# How do initial correlations enter the Kadanoff–Baym equations, and why does an undriven system stay stationary?

## Question

I prepare an interacting electron system in thermal equilibrium at $t=0$ and do not drive it. The equation for the one-particle density matrix contains a memory integral over $[0,t]$, which starts at zero and changes with $t$. Yet the density matrix should stay constant.

How do the real-time equations follow from the contour Dyson equation, and which term compensates the memory integral? Can this be shown with numbers, say for H⁻ in two orbitals at second-Born level?

## Answer

The compensating term is the part of the Dyson convolution that runs along the imaginary-time branch. Without a drive it cancels the time dependence of the memory integral, and the constant left over balances the Hartree–Fock commutator.

### 1. Premises

Use atomic units and a finite orthonormal basis of real orbitals, with

$$H(t)=\sum_{ij\sigma}h_{ij}(t)\,d^\dagger_{i\sigma}d_{j\sigma}+\frac12\sum_{ijkl\sigma\sigma'}(ij|kl)\,d^\dagger_{i\sigma}d^\dagger_{k\sigma'}d_{l\sigma'}d_{j\sigma}.$$

Here $(ij|kl)$ is the Coulomb integral between the orbital products $\chi_i\chi_j$ and $\chi_k\chi_l$. The Hermitian matrix $h(t)$ is piecewise continuous and includes $-\mu$, so energies are measured from the chemical potential. The initial state is $e^{-\beta H(0)}/\mathrm{Tr}\,e^{-\beta H(0)}$. Both spins are equivalent, and all matrices below refer to one spin.

The contour $\gamma$ runs from $0$ forward along the real axis, back to $0$, and then down to $-i\beta$. The Green's function

$$G_{ij}(z,z')=-i\langle T_\gamma\, d_i(z)d_j^\dagger(z')\rangle$$

is antiperiodic between the ends of $\gamma$, by the cyclic property of the trace. It obeys the contour Dyson equation

$$[i\partial_z-h_{\rm HF}(z)]G(z,z')=\delta(z,z')+\int_\gamma d\bar z\,\Sigma(z,\bar z)G(\bar z,z').\tag{1}$$

The time-local part of the self-energy has been put into

$$(h_{\rm HF})_{ij}=h_{ij}+\sum_{kl}[2(ij|kl)-(il|kj)]\rho_{lk},\qquad \rho_{ij}=\langle d_j^\dagger d_i\rangle .$$

For the remainder I take the second-Born self-energy,

$$\Sigma_{ij}(z,z')=\sum_{klmnrs}(ik|mr)\,[2(lj|sn)-(sj|ln)]\,G_{kl}(z,z')G_{rs}(z,z')G_{nm}(z',z).\tag{2}$$

For $X=G$ or $\Sigma$ with two real times, $X^>$ and $X^<$ are the values when the first argument is later or earlier on $\gamma$ than the second. The other components are

$$X^{R}=\theta(t-t')(X^>-X^<),\qquad X^{A}=-\theta(t'-t)(X^>-X^<),$$

$$X^\rceil(t,\tau)=X(t,-i\tau),\quad X^\lceil(\tau,t)=X(-i\tau,t),\quad X^M(\tau,\tau')=X(-i\tau,-i\tau').$$

The definition of $G$ gives $\rho(t)=-iG^<(t,t)$ and

$$G^\lessgtr(t,t')^\dagger=-G^\lessgtr(t',t),\qquad G^\lceil(\tau,t)=G^\rceil(t,\beta-\tau)^\dagger.\tag{3}$$

### 2. The Kadanoff–Baym equations

Put $z=t$ on the forward branch and $z'=t'$ on the backward branch. Then $G=G^<$ and the delta function vanishes. The integration point $\bar z$ lies before $z$, between $z$ and $z'$, after $z'$ on the backward branch, or on the vertical branch, where $d\bar z=-i\,d\tau$. The convolution is therefore

$$\int_0^t d\bar t\,\Sigma^>G^<+\int_t^{t'}d\bar t\,\Sigma^<G^<+\int_{t'}^0 d\bar t\,\Sigma^<G^>-i\int_0^\beta d\tau\,\Sigma^\rceil G^\lceil .$$

Writing $\int_t^{t'}=\int_0^{t'}-\int_0^t$ turns the three real-time pieces into

$$\int_0^t d\bar t\,(\Sigma^>-\Sigma^<)G^<-\int_0^{t'}d\bar t\,\Sigma^<(G^>-G^<).$$

Let a dot denote convolution with $\int_0^\infty d\bar t$, and a star convolution with $-i\int_0^\beta d\tau$. Exchanging the branches of $z$ and $z'$ gives the equation for $G^>$ in the same way, so

$$\boxed{[i\partial_t-h_{\rm HF}(t)]G^\lessgtr(t,t')=\big(\Sigma^R\cdot G^\lessgtr+\Sigma^\lessgtr\cdot G^A+\Sigma^\rceil\star G^\lceil\big)(t,t')}\tag{4}$$

For $z'=-i\tau$, the two real branches cancel beyond $t$ and combine into $\Sigma^R$ before $t$:

$$[i\partial_t-h_{\rm HF}(t)]G^\rceil(t,\tau)=\big(\Sigma^R\cdot G^\rceil+\Sigma^\rceil\star G^M\big)(t,\tau).\tag{5}$$

The equations in the second time argument follow from (3).

With both arguments on the vertical branch, the real branches cancel completely. Equation (1) is then a closed equilibrium problem for $G^M$, whose solution supplies the initial values

$$G^<(0,0)=G^M(0,0^+),\quad G^>(0,0)=G^M(0^+,0),\quad G^\rceil(0,\tau)=G^M(0,\tau).$$

Given $G^M$, (4) and (5) are Volterra integro-differential equations, polynomial in $G$. By the Picard–Lindelöf argument their solution is unique.

### 3. The density-matrix equation

Call the right-hand side of the lesser equation $I(t,t')$. That equation and its adjoint, rewritten with (3), read

$$i\partial_tG^<(t,t')=h_{\rm HF}(t)G^<(t,t')+I(t,t'),$$

$$i\partial_tG^<(t',t)=-G^<(t',t)h_{\rm HF}(t)+I(t,t')^\dagger .$$

At $t'=t$ the left-hand sides add up to $i\,dG^<(t,t)/dt=-d\rho/dt$. With $I(t)\equiv I(t,t)$,

$$\boxed{\frac{d\rho}{dt}+i[h_{\rm HF},\rho]=-(I+I^\dagger)}\tag{6}$$

At equal times the $\Sigma^<G^<$ terms cancel, leaving $I=I_{\rm mem}+I_{\rm ic}$ with

$$I_{\rm mem}(t)=\int_0^t d\bar t\,\big[\Sigma^>(t,\bar t)G^<(\bar t,t)-\Sigma^<(t,\bar t)G^>(\bar t,t)\big],$$

$$I_{\rm ic}(t)=-i\int_0^\beta d\tau\,\Sigma^\rceil(t,\tau)G^\lceil(\tau,t).$$

Since $I_{\rm mem}(0)=0$, the initial-correlation term $I_{\rm ic}$ is the whole collision term at $t=0$.

### 4. No drive

Now let $h$ be constant. With $f(E)=1/(e^{\beta E}+1)$ and the contour step function $\theta$, define

$$g_E(z,z')=-i\big[\theta(z,z')(1-f(E))-\theta(z',z)f(E)\big]e^{-iE(z-z')}.$$

This is the unique antiperiodic solution of $(i\partial_z-E)g_E=\delta$. Because $(i\partial_z-E)(g_E-g_\epsilon)=(E-\epsilon)g_\epsilon$, it satisfies

$$\int_\gamma d\bar z\,g_E(z,\bar z)g_\epsilon(\bar z,z')=\frac{g_E(z,z')-g_\epsilon(z,z')}{E-\epsilon}.\tag{7}$$

Assume that the equilibrium solution has the Lehmann form $G^M=\sum_pA_p\,g_{\epsilon_p}$, with Hermitian $A_p$ and $\sum_pA_p=1$. Sums stand for integrals if the spectrum is continuous, and coinciding energies are understood as limits.

**The same expression solves (1) on the whole contour.** It gives a constant $\rho=\sum_pf(\epsilon_p)A_p$, hence a constant $h_{\rm HF}$. From $1-f(E)=e^{\beta E}f(E)$, the products in (2) become

$$g_a(z,z')g_b(z,z')g_c(z',z)=w\,g_{a+b-c}(z,z'),$$

$$w=(1-f_a)(1-f_b)f_c+f_af_b(1-f_c),$$

where $f_a=f(a)$. Thus $\Sigma=\sum_q\Gamma_q\,g_{E_q}$, with the same matrices $\Gamma_q$ on every branch. By (7), equation (1) reduces to

$$\sum_p(\epsilon_p-h_{\rm HF})A_p\,g_{\epsilon_p}=\sum_{qp}\Gamma_qA_p\,\frac{g_{E_q}-g_{\epsilon_p}}{E_q-\epsilon_p}.\tag{8}$$

For either ordering, both sides are analytic functions of $z-z'$. They agree on the vertical branch, so they agree on all of $\gamma$. By uniqueness, this stationary $G$ is the one that (4) and (5) generate.

**The cancellation.** Abbreviate $f_p=f(\epsilon_p)$, $f_q=f(E_q)$ and

$$\Omega_{qp}=E_q-\epsilon_p,\qquad c_{qp}=\frac{f_p-f_q}{\Omega_{qp}}.$$

The memory integrand carries the factor $(1-f_q)f_p-f_q(1-f_p)=f_p-f_q$ and the phase $e^{-i\Omega_{qp}(t-\bar t)}$. Integrating over $[0,t]$ gives

$$I_{\rm mem}(t)=-i\sum_{qp}\Gamma_qA_p\,c_{qp}\big(1-e^{-i\Omega_{qp}t}\big).\tag{9}$$

The mixed components are

$$\Sigma^\rceil(t,\tau)=i\sum_q\Gamma_qf_q\,e^{-iE_qt+E_q\tau},\qquad G^\lceil(\tau,t)=-i\sum_pA_p(1-f_p)\,e^{i\epsilon_pt-\epsilon_p\tau}.$$

The $\tau$ integral yields $(e^{\beta\Omega_{qp}}-1)/\Omega_{qp}$, and $f_q(1-f_p)(e^{\beta\Omega_{qp}}-1)=f_p-f_q$. Therefore

$$I_{\rm ic}(t)=-i\sum_{qp}\Gamma_qA_p\,c_{qp}\,e^{-i\Omega_{qp}t}.\tag{10}$$

The oscillating terms in (9) come from cutting off the memory at $\bar t=0$, and (10) removes each of them:

$$I(t)=-i\sum_{qp}\Gamma_qA_p\,c_{qp}=I_{\rm ic}(0).$$

**The remaining constant.** The equal-time lesser component of (8) is

$$i\sum_p\epsilon_pf_pA_p-ih_{\rm HF}\rho=I.$$

The first term is anti-Hermitian, so adding the adjoint gives

$$I+I^\dagger=-i[h_{\rm HF},\rho].\tag{11}$$

In (6) this is the statement $d\rho/dt=0$.

### 5. H⁻ in two orbitals

As an assumed model, take a fixed nucleus of charge $Z=1$ and the orthonormal pair

$$\chi_1=\sqrt{\zeta^3/\pi}\,e^{-\zeta r},\qquad \chi_2=\frac{3-2\zeta r}{\sqrt3}\,\chi_1 .$$

All numbers below belong to this model. Before subtraction of $\mu$, the one-electron integrals are

$$h_{11}=\tfrac12\zeta^2-Z\zeta,\qquad h_{12}=\frac{\zeta(\zeta-Z)}{\sqrt3},\qquad h_{22}=\tfrac76\zeta^2-Z\zeta .$$

For s orbitals the Coulomb kernel averages to $1/\max(r,r')$, and the radial integrals give

$$(11|11)=\frac{5\zeta}8,\qquad(11|22)=\frac\zeta2,\qquad K\equiv(12|12)=\frac\zeta8,$$

$$L_1\equiv(11|12)=\frac{5\zeta}{16\sqrt3},\qquad L_2\equiv(12|22)=\frac{\zeta}{4\sqrt3}.$$

With $\chi_1$ doubly occupied, the off-diagonal Fock element $h_{12}+L_1$ vanishes for $\zeta=Z-5/16=11/16$. With this choice $\chi_1$ and $\chi_2$ are the Hartree–Fock orbitals of the basis, and their energies are

- $\epsilon_1=h_{11}+(11|11)$ = −0.0215 hartree,
- $\epsilon_2=h_{22}+2(11|22)-K$ = 0.465 hartree.

The gap is $\Delta=\epsilon_2-\epsilon_1$ = 0.487 hartree. Put $\mu$ at midgap and let $\beta\to\infty$.

Hold $\epsilon_1,\epsilon_2$ fixed and work to second order in the remaining interaction. Then $\Sigma$ and $I$ are evaluated with the Hartree–Fock $G$, for which $A_p$ projects on $\chi_p$. The correction to $\rho$ is of second order, so the change it causes in $h_{\rm HF}$ is of third order and is dropped.

The weight $w$ is 1 for two particles and one hole, or two holes and one particle, and 0 otherwise. Equation (2) therefore has two poles:

$$E_+=2\epsilon_2-\epsilon_1,\quad\Gamma_+=\begin{pmatrix}K^2&KL_2\\KL_2&L_2^2\end{pmatrix};\qquad E_-=2\epsilon_1-\epsilon_2,\quad\Gamma_-=\begin{pmatrix}L_1^2&KL_1\\KL_1&K^2\end{pmatrix}.$$

The pairs with $f_p\ne f_q$ are $(q,p)=(+,1)$ and $(-,2)$. They have $\Omega=\pm2\Delta$ and $c=1/(2\Delta)$, so

$$I_{\rm ic}(t)=-\frac{iK}{2\Delta}\begin{pmatrix}Ke^{-2i\Delta t}&L_1e^{2i\Delta t}\\L_2e^{-2i\Delta t}&Ke^{2i\Delta t}\end{pmatrix},\qquad I_{\rm mem}(t)=I_{\rm ic}(0)-I_{\rm ic}(t).$$

The initial density matrix follows from iterating (1) once and applying (7) twice. Its correction is $\delta\rho_{ij}=\sum_q(\Gamma_q)_{ij}\,f[\epsilon_i,E_q,\epsilon_j]$, where $f[a,b,c]=f(a)/[(a-b)(a-c)]+\text{cyclic}$ is the second divided difference. This gives

$$\rho_{22}=1-\rho_{11}=\frac{K^2}{4\Delta^2},\qquad\rho_{12}=\frac{K(L_2-L_1)}{2\Delta^2},$$

that is, $\rho_{22}$ = 0.00779 and $\rho_{12}$ = −0.00449.

**Off-diagonal element.** The collision term $(I+I^\dagger)_{12}=iK(L_2-L_1)/(2\Delta)$ has imaginary part −0.00219 hartree. The commutator term $i[h_{\rm HF},\rho]_{12}=-i\Delta\rho_{12}$ has imaginary part 0.00219 hartree. Neither vanishes, and their sum is zero, as (11) requires.

**Diagonal element.** The commutator has no diagonal part here, so

$$\frac{d\rho_{22}}{dt}=\underbrace{\frac{K^2}{\Delta}\sin2\Delta t}_{\text{memory}}\;\underbrace{-\,\frac{K^2}{\Delta}\sin2\Delta t}_{\text{initial correlations}}=0 .$$

If you start from the same correlated $\rho(0)$ but omit $I_{\rm ic}$, integrating the memory term gives instead

$$\tilde\rho_{22}(t)=\rho_{22}(0)\,\big(1+4\sin^2\Delta t\big).$$

In atomic units:

| $t$ | Memory part of $d\rho_{22}/dt$ | Initial-correlation part | $\tilde\rho_{22}$, with $I_{\rm ic}$ omitted |
|---|---|---|---|
| 1 | 0.0125 | −0.0125 | 0.0146 |
| 3 | 0.00331 | −0.00331 | 0.0386 |
| 5 | −0.0150 | 0.0150 | 0.0209 |

Without the initial-correlation term, the occupation per spin of the upper orbital oscillates between 0.00779 and five times that value, 0.0389, with period $\pi/\Delta$ = 0.156 fs, although nothing drives the ion. With the term included, it stays at 0.00779.

How far does the undriven ion stray from equilibrium if $I_{\rm ic}$ is left out? The plot shows the second-order occupation of the upper orbital against time, with and without this term, for $\Delta$ = 0.487 hartree, $\beta\to\infty$ and the same correlated $\rho(0)$. The memory term alone carries the occupation up to $5\rho_{22}(0)$ and back every $\pi/\Delta$ = 6.45 atomic units of time, without damping, whereas both terms together keep it constant.

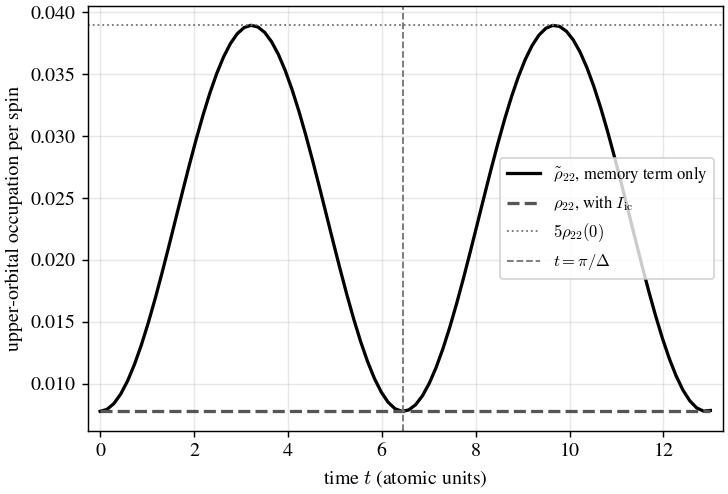

